# Short-range exchange energy of the uniform electron gas and its scaling

## 1. Conventions and premises

Hartree atomic units are used: lengths are in Bohr radii $a_0$, energies in hartree $E_h$, and the range parameter $\mu>0$ in $a_0^{-1}$. The Coulomb interaction is split as

$$
\frac1r=w_\mu(r)+\frac{\operatorname{erf}(\mu r)}{r},\qquad w_\mu(r)=\frac{\operatorname{erfc}(\mu r)}{r}. \tag{1}
$$

The corresponding $N$-electron operators are $\hat W=\hat W^{\rm sr,\mu}+\hat W^{\rm lr,\mu}$. In the multideterminant formulation, the functional $F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat W|\Psi\rangle$ is written as

$$
F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat W^{\rm lr,\mu}|\Psi\rangle+E_{\rm H}^{\rm sr,\mu}[n]+E_x^{\rm sr,\mu}[n]+E_c^{\rm sr,\mu}[n]. \tag{2}
$$

Here $E_{\rm H}^{\rm sr,\mu}[n]=\tfrac12\iint n(\mathbf r)n(\mathbf r')w_\mu(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r'$. The exchange term is defined with the Kohn–Sham determinant $\Phi[n]$, which minimises $\langle\hat T\rangle$ among determinants of density $n$:

$$
E_x^{\rm sr,\mu}[n]=\langle\Phi[n]|\hat W^{\rm sr,\mu}|\Phi[n]\rangle-E_{\rm H}^{\rm sr,\mu}[n]. \tag{3}
$$

Equation (2) then defines $E_c^{\rm sr,\mu}$. The minimising determinant is assumed to exist, to be unique up to a phase, and to consist of orbitals with definite spin $\sigma$. With the one-particle density matrix $\rho_\sigma(\mathbf r,\mathbf r')=\sum_i^{\rm occ}\varphi_{i\sigma}(\mathbf r)\varphi_{i\sigma}^*(\mathbf r')$, the Slater–Condon rules turn (3) into

$$
E_x^{\rm sr,\mu}[n]=-\frac12\sum_\sigma\iint|\rho_\sigma(\mathbf r,\mathbf r')|^2\,w_\mu(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r'. \tag{4}
$$

The uniform gas is taken spin-unpolarised and in the thermodynamic limit. Its determinant fills all plane waves with $k<k_F$ for both spins, so that

$$
n=2\,\frac{1}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2}. \tag{5}
$$

## 2. Reduction to momentum space

For the uniform gas, $\rho_\sigma$ depends on $\mathbf s=\mathbf r-\mathbf r'$ alone:

$$
\rho_\sigma(\mathbf s)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf s}. \tag{6}
$$

One spatial integration in (4) gives the volume. Division by $N=n\times$volume, with two equal spin contributions, gives the exchange energy per electron

$$
\varepsilon_x^{\rm sr}(n,\mu)=-\frac1n\int|\rho_\sigma(\mathbf s)|^2w_\mu(s)\,d^3s. \tag{7}
$$

Insert (6) for $\rho_\sigma$ and its conjugate. The function $w_\mu$ is absolutely integrable for $\mu>0$ and the two Fermi spheres have finite volume, so Fubini's theorem permits the $\mathbf s$ integration to be done first:

$$
\varepsilon_x^{\rm sr}=-\frac{1}{n(2\pi)^6}\int_{k<k_F}\!d^3k\int_{k'<k_F}\!d^3k'\;\tilde w_\mu(|\mathbf k-\mathbf k'|),\qquad \tilde w_\mu(q)=\int w_\mu(s)e^{i\mathbf q\cdot\mathbf s}d^3s. \tag{8}
$$

**Transform of the interaction.** The angular integration leaves

$$
\tilde w_\mu(q)=\frac{4\pi}{q}\int_0^\infty\sin(qr)\operatorname{erfc}(\mu r)\,dr .
$$

Integrate by parts with $(1-\cos qr)/q$ as the antiderivative of $\sin qr$. The boundary term vanishes at $r=0$ because $1-\cos qr$ does, and at infinity because $\operatorname{erfc}$ does. Since $\frac{d}{dr}\operatorname{erfc}(\mu r)=-\frac{2\mu}{\sqrt\pi}e^{-\mu^2r^2}$,

$$
\tilde w_\mu(q)=\frac{4\pi}{q^2}\int_0^\infty(1-\cos qr)\frac{2\mu}{\sqrt\pi}e^{-\mu^2r^2}dr=\frac{4\pi}{q^2}\left(1-e^{-q^2/4\mu^2}\right). \tag{9}
$$

The last step uses the Gaussian integral and its cosine transform.

**Counting pairs of wavevectors.** For fixed $\mathbf q=\mathbf k-\mathbf k'$, the allowed $\mathbf k$ fill the overlap of two spheres of radius $k_F$ whose centres are a distance $q$ apart. The overlap consists of two equal caps. With $x=q/(2k_F)$ and $0\le x\le1$, its volume is

$$
V(q)=2\int_{q/2}^{k_F}\pi(k_F^2-z^2)\,dz=\frac{4\pi k_F^3}{3}\,g(x),\qquad g(x)=1-\frac{3x}{2}+\frac{x^3}{2}. \tag{10}
$$

For $q>2k_F$ the spheres are disjoint and $V=0$.

**One-dimensional form.** Put (9) and (10) into (8), with $d^3q\to4\pi q^2dq$ and $dq=2k_F\,dx$. The factors $q^2$ cancel:

$$
\varepsilon_x^{\rm sr}=-\frac{3\pi^2}{k_F^3}\,\frac{16\pi^2}{64\pi^6}\,\frac{4\pi k_F^3}{3}\,2k_F\int_0^1\left(1-e^{-k_F^2x^2/\mu^2}\right)g(x)\,dx .
$$

The prefactor is $-2k_F/\pi$. With the dimensionless parameter $\alpha=\mu/(2k_F)$, the exponent is $-x^2/(4\alpha^2)$, and therefore

$$
\varepsilon_x^{\rm sr}=-\frac{2k_F}{\pi}\int_0^1\left(1-e^{-x^2/4\alpha^2}\right)g(x)\,dx. \tag{11}
$$

## 3. Closed form

The part of (11) without the exponential is $\int_0^1g\,dx=1-\tfrac34+\tfrac18=\tfrac38$. For the remainder, write $E=e^{-1/4\alpha^2}$. The three integrals needed are

$$
\int_0^1e^{-x^2/4\alpha^2}dx=\sqrt\pi\,\alpha\operatorname{erf}\frac1{2\alpha}, \tag{12}
$$

$$
\int_0^1x\,e^{-x^2/4\alpha^2}dx=2\alpha^2(1-E), \tag{13}
$$

$$
\int_0^1x^3e^{-x^2/4\alpha^2}dx=8\alpha^4(1-E)-2\alpha^2E. \tag{14}
$$

The first follows from $t=x/(2\alpha)$, and the second from $x\,e^{-x^2/4\alpha^2}=-2\alpha^2\frac{d}{dx}e^{-x^2/4\alpha^2}$. The third follows from the same identity and one integration by parts, which gives $-2\alpha^2E+4\alpha^2\int_0^1x\,e^{-x^2/4\alpha^2}dx$.

Combining (12), (13) and (14) with weights $1$, $-\tfrac32$ and $\tfrac12$ gives

$$
\begin{aligned}
\int_0^1e^{-x^2/4\alpha^2}g\,dx&=\sqrt\pi\,\alpha\operatorname{erf}\frac1{2\alpha}-3\alpha^2(1-E)+4\alpha^4(1-E)-\alpha^2E\\
&=\alpha\left[\sqrt\pi\operatorname{erf}\frac1{2\alpha}+(2\alpha-4\alpha^3)E-3\alpha+4\alpha^3\right].
\end{aligned}
$$

Subtraction from $\tfrac38$ yields the result:

$$
\boxed{\;\varepsilon_x^{\rm sr}(n,\mu)=-\frac{2k_F}{\pi}\left\{\frac38-\alpha\left[\sqrt\pi\operatorname{erf}\frac1{2\alpha}+(2\alpha-4\alpha^3)e^{-1/4\alpha^2}-3\alpha+4\alpha^3\right]\right\},\quad \alpha=\frac{\mu}{2k_F}\;} \tag{15}
$$

## 4. Limits and a bound

As $\mu\to0$ at fixed density, the exponential in (11) tends to zero for every $x>0$. The integrand is bounded by $g$, so dominated convergence gives the full Coulomb value

$$
\varepsilon_x^{\rm sr}\to-\frac{3k_F}{4\pi}. \tag{16}
$$

For the opposite limit, note that $g(x)=(1-x)^2(1+x/2)\ge0$ on $[0,1]$ and that $0\le1-e^{-u}\le u$ for $u\ge0$. Since $\int_0^1x^2g\,dx=\tfrac13-\tfrac38+\tfrac1{12}=\tfrac1{24}$, equation (11) implies

$$
0\le-\varepsilon_x^{\rm sr}(n,\mu)\le\frac{2k_F}{\pi}\,\frac{1}{96\alpha^2}=\frac{k_F^3}{12\pi\mu^2}=\frac{\pi n}{4\mu^2}. \tag{17}
$$

Because $(1-e^{-u})/u\to1$ as $u\to0$, the upper bound is also the leading term of $-\varepsilon_x^{\rm sr}$ for $\mu\to\infty$ at fixed density.

The closed form (15) is compared with the Coulomb value (16) and the bound (17) as a function of $\alpha$, each magnitude being divided by $3k_F/(4\pi)$, so that the curves hold for every density. The full result leaves the Coulomb value as $\alpha$ grows and approaches the bound at large $\alpha$. The two limiting forms cross at $\alpha=1/6$, where the full result is only 0.43 of the Coulomb value.

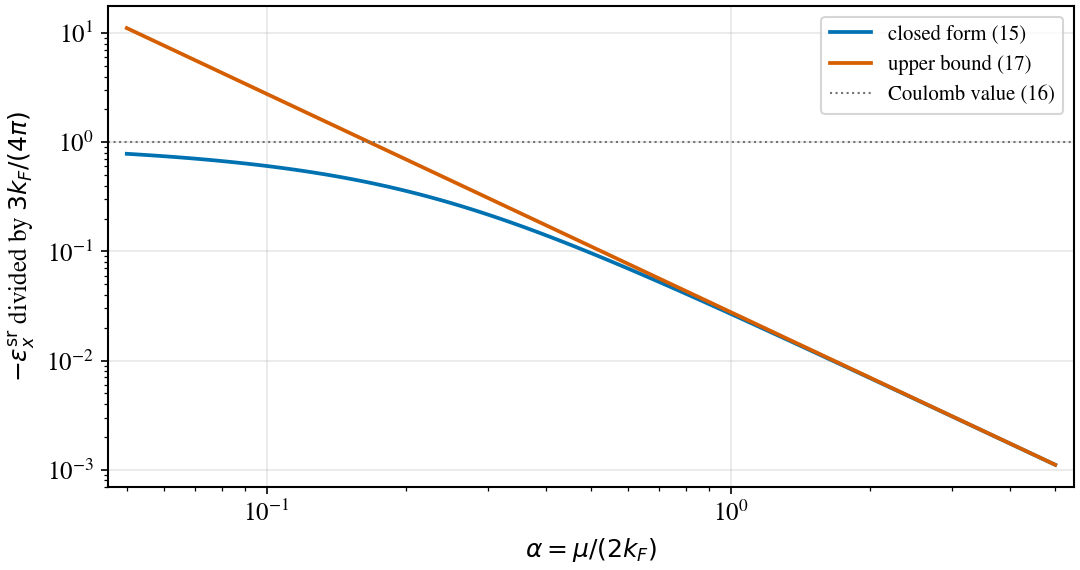

## 5. Uniform coordinate scaling

For $\gamma>0$ define the scaled density $n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r)$, which contains the same number of electrons as $n$.

**The functional (3).** Scale a determinant of density $n$ by

$$
\Phi_\gamma(\mathbf r_1,\dots,\mathbf r_N)=\gamma^{3N/2}\,\Phi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N),
$$

with spin variables unchanged. The result is a normalised determinant of density $n_\gamma$, with kinetic energy $\gamma^2\langle\Phi|\hat T|\Phi\rangle$. The map is invertible, so it carries all determinants of density $n$ onto all those of density $n_\gamma$. The common factor $\gamma^2$ preserves the order of their kinetic energies. Hence the minimiser for $n_\gamma$ is the scaled minimiser for $n$, and its density matrix is $\gamma^3\rho_\sigma(\gamma\mathbf r,\gamma\mathbf r')$.

Insert this in (4) and substitute $\mathbf u=\gamma\mathbf r$ and $\mathbf u'=\gamma\mathbf r'$. The factor $\gamma^6$ from the density matrices cancels the Jacobian $\gamma^{-6}$. The interaction becomes

$$
w_\mu\!\left(\frac{|\mathbf u-\mathbf u'|}{\gamma}\right)=\gamma\,\frac{\operatorname{erfc}\big((\mu/\gamma)|\mathbf u-\mathbf u'|\big)}{|\mathbf u-\mathbf u'|}=\gamma\,w_{\mu/\gamma}(|\mathbf u-\mathbf u'|).
$$

Therefore

$$
\boxed{\;E_x^{\rm sr,\mu}[n_\gamma]=\gamma\,E_x^{\rm sr,\mu/\gamma}[n]\;} \tag{18}
$$

**The local approximation.** This approximation is $E_x^{\rm LDA,\mu}[n]=\int n(\mathbf r)\,\varepsilon_x^{\rm sr}(n(\mathbf r),\mu)\,d^3r$. By (5), $k_F(\gamma^3n)=\gamma k_F(n)$. In (15), $\varepsilon_x^{\rm sr}$ is $k_F$ times a function of $\mu/k_F$, so

$$
\varepsilon_x^{\rm sr}(\gamma^3n,\mu)=\gamma\,\varepsilon_x^{\rm sr}(n,\mu/\gamma). \tag{19}
$$

With $\mathbf u=\gamma\mathbf r$, the local functional obeys the same law:

$$
E_x^{\rm LDA,\mu}[n_\gamma]=\int n(\mathbf u)\,\gamma\,\varepsilon_x^{\rm sr}(n(\mathbf u),\mu/\gamma)\,d^3u=\gamma\,E_x^{\rm LDA,\mu/\gamma}[n].
$$

## 6. Spin-resolved local form

A single electron is fully spin-polarised, so the local approximation is also needed for spin densities $n_\sigma$. In a uniform gas, the spin-$\sigma$ term of (4) depends on $n_\sigma$ alone. It equals one of the two equal terms of an unpolarised gas of total density $2n_\sigma$. That gas has exchange energy $2n_\sigma\,\varepsilon_x^{\rm sr}(2n_\sigma,\mu)$ per volume, and half of it belongs to each spin. Applied locally, this gives

$$
E_x^{\rm LSDA,\mu}[n_\uparrow,n_\downarrow]=\sum_\sigma\int n_\sigma(\mathbf r)\,\varepsilon_x^{\rm sr}(2n_\sigma(\mathbf r),\mu)\,d^3r. \tag{20}
$$

The Fermi wavenumber in each term is $(6\pi^2n_\sigma)^{1/3}$. When both spin densities are scaled, (19) gives the law (18) for (20) as well.

## 7. Illustration: the hydrogen atom density

The nonrelativistic ground state with a fixed point nucleus has the density

$$
n(r)=\frac{e^{-2r}}{\pi},\qquad n_\uparrow=n,\quad n_\downarrow=0. \tag{21}
$$

**Reference value.** For one electron, $|\rho_\uparrow(\mathbf r,\mathbf r')|^2=n(\mathbf r)n(\mathbf r')$, so (4) gives $E_x^{\rm sr,\mu}=-E_{\rm H}^{\rm sr,\mu}$. The Fourier transform of the density is

$$
\tilde n(q)=\frac4q\int_0^\infty r\sin(qr)\,e^{-2r}dr=\frac{16}{(4+q^2)^2}.
$$

Parseval's theorem and (9) then yield

$$
E_x^{\rm sr,\mu}[n]=-\frac12\int\frac{d^3q}{(2\pi)^3}\,\tilde n(q)^2\,\tilde w_\mu(q)=-\frac1\pi\int_0^\infty\left(1-e^{-q^2/4\mu^2}\right)\tilde n(q)^2\,dq. \tag{22}
$$

**Local values.** The two local energies are the radial integrals

$$
E_x^{\rm LDA,\mu}=\int_0^\infty4\pi r^2n\,\varepsilon_x^{\rm sr}(n,\mu)\,dr,\qquad E_x^{\rm LSDA,\mu}=\int_0^\infty4\pi r^2n\,\varepsilon_x^{\rm sr}(2n,\mu)\,dr, \tag{23}
$$

with $\varepsilon_x^{\rm sr}$ from (15). The first treats the density as spin-unpolarised, and the second uses the actual polarisation.

Take $\mu=0.5\,a_0^{-1}$ for $n$. To exhibit the scaling law, take also $n_\gamma$ with $\gamma=2$ and the range parameter $\gamma\mu$. The radial integrals are cut at $R=12\,a_0$ for $n$ and at $R/\gamma$ for $n_\gamma$. By (17), the part omitted for $n$ has a magnitude of at most

$$
\frac{2}{\mu^2}\int_R^\infty r^2e^{-4r}dr=\frac{2}{\mu^2}\,e^{-4R}\left(\frac{R^2}{4}+\frac R8+\frac1{32}\right),
$$

which is 4.3 × 10⁻¹⁹ $E_h$. For $n_\gamma$ the bound is $\gamma$ times as large.

| Density | Range parameter ($a_0^{-1}$) | LDA ($E_h$) | LSDA ($E_h$) | Equation (22) ($E_h$) |
|---|---|---|---|---|
| $n$ | 0.5 | −0.062543 | −0.099228 | −0.10868 |
| $n_\gamma$ | 1 | −0.12509 | −0.19846 | −0.21736 |

For the second row, the last column uses (22) with $\tilde n(q)$ replaced by $\tilde n(q/\gamma)$, the transform of $n_\gamma$. In each energy column the second entry is $\gamma$ times the first, up to rounding, as (18) requires.

At this range parameter, the LDA gives 57.5 percent of the one-electron exchange energy (22), and the LSDA gives 91.3 percent.

The limit $\mu\to\infty$ explains the role of spin. By (17), the leading LDA energy is $-\frac{\pi}{4\mu^2}\int n^2d^3r$, while the doubled density argument in the LSDA gives $-\frac{\pi}{2\mu^2}\int n^2d^3r$. In (22), replacing $1-e^{-q^2/4\mu^2}$ by its leading term $q^2/4\mu^2$ and using Parseval's theorem also gives

$$
E_x^{\rm sr,\mu}[n]\to-\frac{\pi}{2\mu^2}\int n^2\,d^3r=-\frac{1}{16\mu^2},
$$

because $\int n^2d^3r=1/(8\pi)$. Thus the LSDA reproduces the leading short-range exchange energy of the hydrogen atom, and the LDA with unpolarised spin gives half of it.